# Bubble collapse in an amorphous GdCo film: response to changed parameters

## Question

A model GdCo film has thickness $h$ = 1000 nm, net magnetization $M_s$ with $\mu_0M_s$ = 0.1 T, and wall energy per area $\sigma$ = 0.001 J/m²; all three values are assumed. It is magnetized along its normal and contains one cylindrical domain (bubble) of diameter $d$ with reversed magnetization. The applied field $H$ is positive along the magnetization outside the bubble. With $p$ = 0.2, predict the sign and then the size of the change in the collapse field $H_{col}$ when

- **A** $h$ is multiplied by $1+p$;
- **B** $\sigma$ is multiplied by $1+p$;
- **C** $M_s$ is multiplied by $1-p$;
- **D** $M_s$ is multiplied by $1-p$ and $\sigma$ by $(1-p)^2$.

Quantities not named in a change stay fixed.

## Solution

**Premises.** SI units are used. The plate is laterally infinite, the magnetization is $\pm M_s$ along the normal, the bubble stays circular, and its wall is thin, with $\sigma$ independent of $d$ and $H$. Define $x=d/h$ and $l=\sigma/(\mu_0M_s^2)$.

**Force equation.** Let $\langle H_z\rangle$ be the total field at the wall, averaged over the thickness. Moving the wall outward by $\delta R$ changes the energy by
$$\delta E=2\pi h\,(\sigma+\mu_0M_s d\,\langle H_z\rangle)\,\delta R .$$

The saturated plate contributes $-M_s$ to the field. Reversing the bubble adds face charges $\mp2M_s$. In polar coordinates about a rim point, a face of unit charge density has the potential
$$g(z)=\frac1{2\pi}\int_0^{\pi/2}\left[\sqrt{d^2\cos^2\theta+z^2}-z\right]d\theta$$
at height $z$ above its rim. The added charges therefore contribute $4M_s[g(0)-g(h)]/h$, and the sum is $\langle H_z\rangle=H-M_sF(x)/x$ with
$$F(x)=\frac{2x}{\pi}\int_0^{\pi/2}\left[\sqrt{1+x^2\cos^2\theta}-x\cos\theta\right]d\theta=\frac2\pi x^2\left[\sqrt{1+\frac1{x^2}}\,E(k)-1\right].$$
Here $k^2=x^2/(1+x^2)$ and $E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\,d\theta$. Setting $\delta E=0$ gives
$$\frac lh+x\frac H{M_s}=F(x),\qquad H(d)=M_s\left[\frac{F(x)}x-\frac ld\right].$$

**Collapse.** The slope of $H(d)/M_s$ with respect to $x$ is $[l/h-(F-xF')]/x^2$. With $y=x\cos\theta$,
$$F''=\frac2\pi\int_0^{\pi/2}\cos\theta\left[\frac{y(3+2y^2)}{(1+y^2)^{3/2}}-2\right]d\theta<0,$$
because $4(1+y^2)^3-y^2(3+2y^2)^2=4+3y^2>0$. Hence $F-xF'$ rises with $x$, and $H(d)$ has its maximum where
$$F-xF'=l/h .$$
Above this maximum $\delta E/\delta R>0$ at every diameter, so the bubble shrinks and collapses.

### Signs by reasoning

The integrand $\sqrt{1+y^2}-y$ falls with $y$, so $F/x$ falls with $x$. Compare the curves $H(d)$ at equal $d$:

- **A:** A larger $h$ means a smaller $x$ and a larger $F/x$. The curve rises, so $H_{col}$ rises.
- **B:** A larger $l$ lowers the curve, so $H_{col}$ falls.
- **C:** A smaller $M_s$ increases $l$, so even $H(d)/M_s$ falls. $H_{col}$ therefore falls by more than the fraction $p$.
- **D:** $l$ is unchanged, so the curve scales with $M_s$. $H_{col}$ falls by the fraction $p$, and the collapse diameter stays the same.

### Sizes by calculation

Approximate $F$ by $x/(1+3x/4)$. The collapse condition becomes
$$\frac{3x^2/4}{(1+3x/4)^2}=\frac lh .$$
With $u=\tfrac12\sqrt{3l/h}<1$, its solution is $x=4u/[3(1-u)]$. Since $H_{col}/M_s=F'(x)$ there,
$$\boxed{H_{col}=M_s\left(1-\tfrac12\sqrt{3l/h}\right)^2}$$

Because $u\propto\sigma^{1/2}M_s^{-1}h^{-1/2}$, the logarithmic responses are
$$\frac{\partial\ln H_{col}}{\partial\ln h}=\frac u{1-u},\quad
\frac{\partial\ln H_{col}}{\partial\ln\sigma}=-\frac u{1-u},\quad
\frac{\partial\ln H_{col}}{\partial\ln M_s}=\frac{1+u}{1-u}.$$

For the starting film, $l$ = 126 nm and $u$ = 0.307. The collapse diameter is 591 nm and $\mu_0H_{col}$ = 0.0480 T. Solving the collapse condition with the elliptic-integral $F$ gives 0.0494 T.

Changes of $H_{col}$ in percent:

| Change | First order in $p$ | Boxed formula | Elliptic-integral $F$ |
|---|---:|---:|---:|
| A | +8.9 | +7.9 | +7.8 |
| B | -8.9 | -8.3 | -8.3 |
| C | -37.7 | -36.7 | -36.8 |
| D | -20.0 | -20.0 | -20.0 |

The first-order entry for D combines the responses to $M_s$ and $\sigma$: $(1+u)/(1-u)-2u/(1-u)=1$. All three columns confirm the predicted signs, and in C the fall exceeds the fraction $p$.

Only change A lifts the maximum of $H(d)$, the collapse field, above that of the starting film; in D the maximum is lower but stays at the same diameter. The curves give $\mu_0H(d)$ with the elliptic-integral $F$ for the starting film and for the four changes with $p$ = 0.2, all quantities not named in a change being held at their starting values.

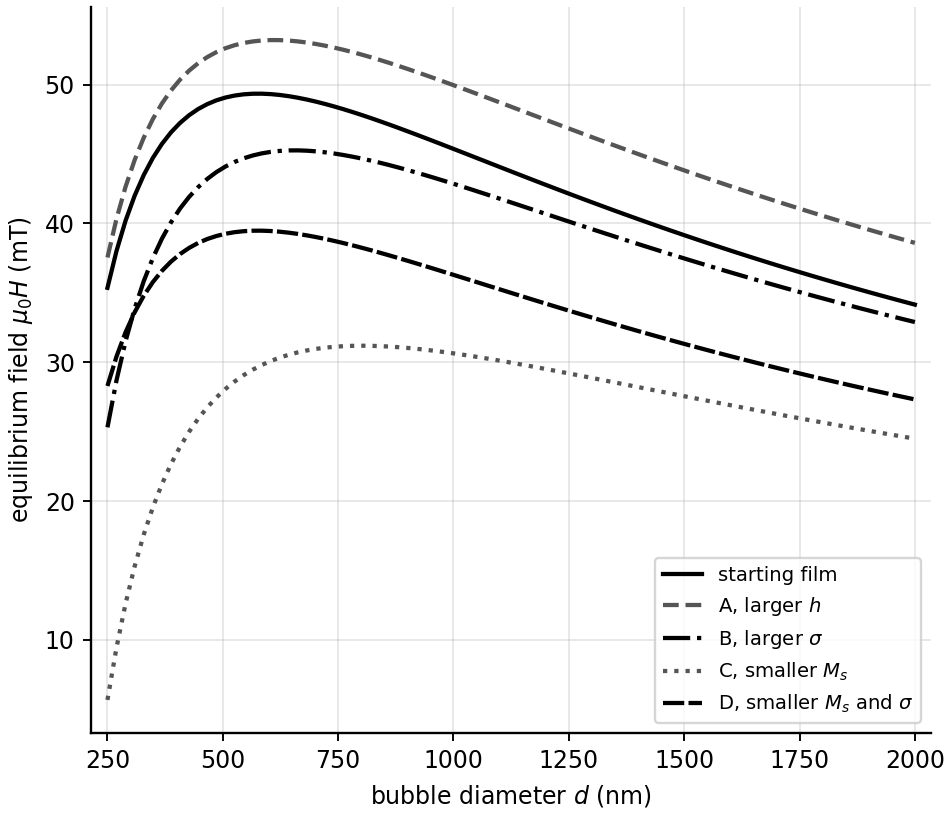

